APPENDIX: WHISPERING-GALLERY TRANSMISSION OF A CURVED X-RAY MIRROR

1. Result and conventions

A beam follows a smooth concave mirror by repeated grazing reflection until its direction has turned through a total angle φ. The fraction of its power that remains is

T = exp(−Γφ), Γ = β / (√2 δ^(3/2)). (1)

The refractive index of the mirror is n = 1 − δ + iβ, with δ and β positive and the time factor exp(−iωt). The premises are β ≪ δ ≪ 1 and a grazing angle θ, measured from the surface, far below the critical angle θc = √(2δ). The mirror is homogeneous, with a sharp and smooth surface, and the beam travels in vacuum. The electric field is perpendicular to the plane of incidence. The vacuum wavenumber is k = ω/c, and all angles are in radians. Since θc³ = 2√2 δ^(3/2), the rate can also be written

Γ = 2β/θc³. (2)

Neither the number of reflections nor the mirror radius appears in Γ. Sections 2 and 3 derive this rate twice, first from rays and then from guided waves.

The numerical example is a model semiconductor mirror at a photon energy of 8 keV, with assumed optical constants δ = 8 × 10⁻⁶ and β = 2 × 10⁻⁷. Its critical angle is 4 mrad, and β/δ = 0.0250. Equation (1) gives Γ = 6.25 per radian. For a total turn φ = 0.1 rad the transmission is T = 0.535. These values belong to the model.

2. First derivation: a product of Fresnel reflectivities

Counting reflections

A ray inside a circular arc runs along chords. A chord makes equal angles with the tangents at its two ends, so the grazing angle θ is the same at every reflection. Each reflection turns the ray by 2θ. After N reflections the total turn is

φ = 2Nθ, hence N = φ/(2θ). (3)

If ℛ is the power reflectivity of one reflection, then T = ℛ^N and

−ln T = (φ/2θ)(−ln ℛ). (4)

The loss in one reflection

At each reflection the surface is treated as flat. Along the surface normal, the wavevector has the component k sin θ in vacuum and k√(n² − cos²θ) in the mirror. Continuity of the electric field and of its normal derivative gives the Fresnel amplitude

r = [sin θ − √(n² − cos²θ)] / [sin θ + √(n² − cos²θ)]. (5)

To lowest order in the small quantities, sin θ = θ and n² − cos²θ = θ² − θc² + 2iβ. Write the square root of the latter as q = g + ip, with g and p positive, so that the wave decays into the mirror. Squaring q and comparing real and imaginary parts gives

p² − g² = θc² − θ², gp = β. (6)

The power reflectivity follows from (5):

ℛ = [(θ − g)² + p²] / [(θ + g)² + p²]. (7)

Its numerator and denominator are A − B and A + B, where A = θ² + g² + p² and B = 2θg. Therefore

−ln ℛ = ln[(A + B)/(A − B)] = 2 artanh[2θg/(θ² + g² + p²)]. (8)

Now take weak absorption at a fixed θ below θc. Equation (6) gives g = β/p and, to lowest order in β, p = √(θc² − θ²). The denominator in (8) becomes θ² + p² = θc². Since artanh y = y to first order,

−ln ℛ = 4θβ / [θc² √(θc² − θ²)]. (9)

The corrections to (9) are of relative order β². For θ ≪ θc it becomes

−ln ℛ = 4θβ/θc³ = √2 θβ/δ^(3/2). (10)

The loss in one reflection is thus proportional to θ.

The total loss

Inserting (9) in (4) cancels the factor θ that came from the loss against the 1/θ that came from the count:

−ln T = 2φβ / [θc² √(θc² − θ²)] = Γφ / √(1 − θ²/θc²). (11)

In the limit θ/θc → 0 this is −ln T = Γφ, which is equation (1). Halving θ doubles the number of reflections and halves the loss in each, so the total loss stays the same.

The argument also covers a concave mirror whose radius varies along the path. Let the successive grazing angles be θ₁, θ₂, …, θ_N, all far below θc. The total turn is φ = 2 Σθ_j, and (10) gives

−ln T = (4β/θc³) Σθ_j = 2βφ/θc³ = Γφ. (12)

The individual angles enter through their sum alone, and the total turn fixes that sum.

Numerical test of the ray route

For the model mirror and φ = 0.1 rad, the reflectivity from the full amplitude (5) is raised to the power N. The result stands beside the value from (11).

θ = 0.1 mrad, N = 500: product 0.53529, equation (11) 0.53516
θ = 0.2 mrad, N = 250: product 0.53497, equation (11) 0.53484
θ = 0.4 mrad, N = 125: product 0.53371, equation (11) 0.53358

The limiting value from (1) is 0.53526.

3. Second derivation: damping of the guided modes

The wave equation near the surface

This route uses neither rays nor a count of reflections. The mirror is a circular cylinder of radius ρ, with vacuum at r < ρ and the mirror material at r > ρ. The electric field points along the cylinder axis. A mode that travels along the azimuth χ has the form

E = r^(−1/2) u(r) exp(iνχ), (13)

where ν may be complex. The Helmholtz equation then becomes

d²u/dr² + [k²n² − (ν² − 1/4)/r²] u = 0, (14)

with n = 1 in the vacuum. Let x = ρ − r be the distance from the surface into the vacuum. For kρ ≫ 1 the term 1/4 is dropped. For |x| ≪ ρ, the expansion 1/r² = (1 + 2x/ρ)/ρ² is used. In the term that contains x, ν² is replaced by k²ρ², because the mode travels nearly parallel to the surface.

Define a length ℓ and a dimensionless eigenvalue ζ by

ℓ³ = ρ/(2k²), ζ = ℓ²(k² − ν²/ρ²). (15)

In the vacuum, x > 0, equation (14) becomes

d²u/dx² = (x/ℓ³ − ζ/ℓ²) u. (16)

Its solution that decays away from the surface is the Airy function

u = Ai(x/ℓ − ζ). (17)

In the mirror, x < 0, the bracket in (16) gains the term

K² = k²(1 − n²) = k²(2δ − 2iβ), (18)

to lowest order in δ and β, with Re K > 0. Define ε = 1/(Kℓ) and take |ε| ≪ 1. Over the penetration depth 1/|K|, the term x/ℓ³ reaches the magnitude 1/(|K|ℓ³), which is |ε|³ times |K|². It is dropped inside the mirror, and the decaying solution there is proportional to exp[x√(K² − ζ/ℓ²)].

The boundary condition

The field and its normal derivative are continuous at x = 0. Equating the ratio (du/dx)/u on the two sides gives

Ai′(−ζ)/Ai(−ζ) = √(K²ℓ² − ζ), (19)

where the prime denotes the derivative with respect to the argument. With W(ζ) = Ai(−ζ)/Ai′(−ζ), the condition reads

W(ζ) = ε/√(1 − ζε²). (20)

The Airy equation Ai″(y) = y Ai(y) yields the differential equation

dW/dζ = −1 − ζW². (21)

Let −a_m be the m-th zero of Ai, with m = 1, 2, …. There W = 0 and its slope is −1. To first order in ε the solution of (20) is therefore

ζ_m = a_m − ε. (22)

Every mode has the same shift. Inserted in (17), it gives u = Ai[(x + 1/K)/ℓ − a_m]. The mirror thus acts as a perfectly reflecting wall displaced into the material by the complex distance 1/K.

The damping rate

From (15), ν² = ρ²(k² − ζ/ℓ²). Expanding the square root for |ζ| ≪ k²ℓ² and using ρ = 2k²ℓ³ gives

ν = kρ − ρζ/(2kℓ²) = kρ − kℓζ. (23)

The zeros a_m are real, so equations (22) and (23) give

Im ν = kℓ Im ε = Im(k/K). (24)

The length ℓ has cancelled, and with it the radius ρ. The mode number m has dropped out as well. For β ≪ δ,

k/K = (2δ − 2iβ)^(−1/2) = (1/θc)[1 + iβ/(2δ)], (25)

to first order in β. Its imaginary part is β/(2δθc) = β/θc³. The power of a mode varies as |exp(iνχ)|² = exp(−2χ Im ν), so after a turn φ

T = exp(−2βφ/θc³) = exp(−Γφ), (26)

which is equation (1).

A beam is in general a superposition of modes. To leading order the azimuthal power is proportional to the integral of |u|² over x > 0. The leading mode functions Ai(x/ℓ − a_m) vanish at x = 0 and solve the same Sturm–Liouville problem, so they are orthogonal. The total power is then the sum of the mode powers. Each of these carries the common factor exp(−Γφ), and so does the sum.

The next order, and agreement with the rays

The next term shows how the two routes correspond. Integrating (21) from the zero a_m gives ζ = a_m − W + a_m W³/3, and (20) gives W = ε + a_m ε³/2, both up to terms of fourth order. Together they give

ζ_m = a_m − ε − a_m ε³/6. (27)

Let ε₀ = 1/(kℓθc) be the value of ε without absorption. To first order in β, Im ε³ = 3ε₀² Im ε. The damping rate of mode m becomes

Γ_m = Γ(1 + a_m ε₀²/2). (28)

At the surface, equation (16) assigns the mode a normal wavenumber √ζ/ℓ. To leading order this corresponds to the grazing angle θ_m = √a_m/(kℓ), so that a_m ε₀² = θ_m²/θc². Equation (28) is then

Γ_m = Γ[1 + θ_m²/(2θc²)]. (29)

Expanding the factor 1/√(1 − θ²/θc²) of the ray result (11) gives the same first correction.

The loss per radian of turn levels off at Γ for small grazing angles, and at larger angles the full Fresnel result rises above the first correction. Both are plotted against θ for the model mirror, with δ = 8 × 10⁻⁶ and β = 2 × 10⁻⁷; the full result uses the amplitude (5), and the first correction is (29) with θ_m replaced by a continuous θ.

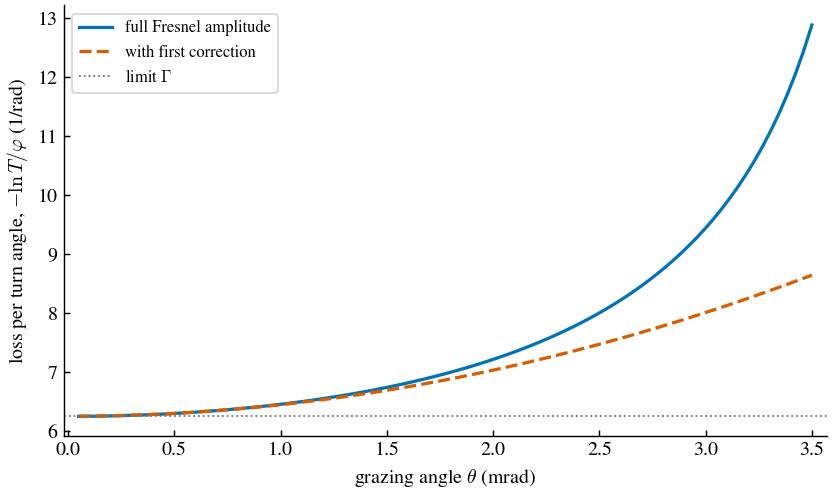

Numerical test of the mode route

Let the model mirror have the radius ρ = 10 m. Then ℓ = 145 nm and ε₀ = 0.0426. Equation (19) is solved numerically for real δ. Since K² contains the combination δ − iβ, the absorption gives Im ζ = −β dζ/dδ to first order in β, and (23) turns this into a damping rate 2kℓβ dζ/dδ. The result stands beside the value from (29).

m = 1, θ₁ = 0.260 mrad: numerical 6.2628 per radian, equation (29) 6.2632 per radian
m = 2, θ₂ = 0.344 mrad: numerical 6.2728 per radian, equation (29) 6.2731 per radian

The common leading value is Γ = 6.2500 per radian.

4. What each route assumes

Both routes assume:
– a sharp, smooth and homogeneous mirror surface with vacuum in front of it;
– an electric field perpendicular to the plane of incidence, continuous at the surface together with its normal derivative;
– β ≪ δ ≪ 1 and grazing angles far below θc.

The ray route further assumes:
– that the beam consists of rays with a definite grazing angle at each reflection;
– that the surface acts as a flat mirror at each reflection, so that the Fresnel amplitude applies;
– that the powers left after successive reflections follow by multiplication.
It does not assume a constant radius, as equation (12) shows.

The mode route further assumes:
– a circular cylinder of constant radius, with kρ ≫ 1;
– modes confined to a layer much thinner than ρ;
– a penetration depth much smaller than ℓ, which is the condition |ε| ≪ 1.
It assumes no definite ray path and no number of reflections, and it holds for a single mode as well as for a superposition.

The cancellation takes a different form in each route. For rays, the loss per reflection is proportional to θ and the number of reflections to 1/θ. For modes, the shift of the eigenvalue is proportional to 1/ℓ and its effect on the azimuthal wavenumber to ℓ. Both leave the rate Γ = β/(√2 δ^(3/2)).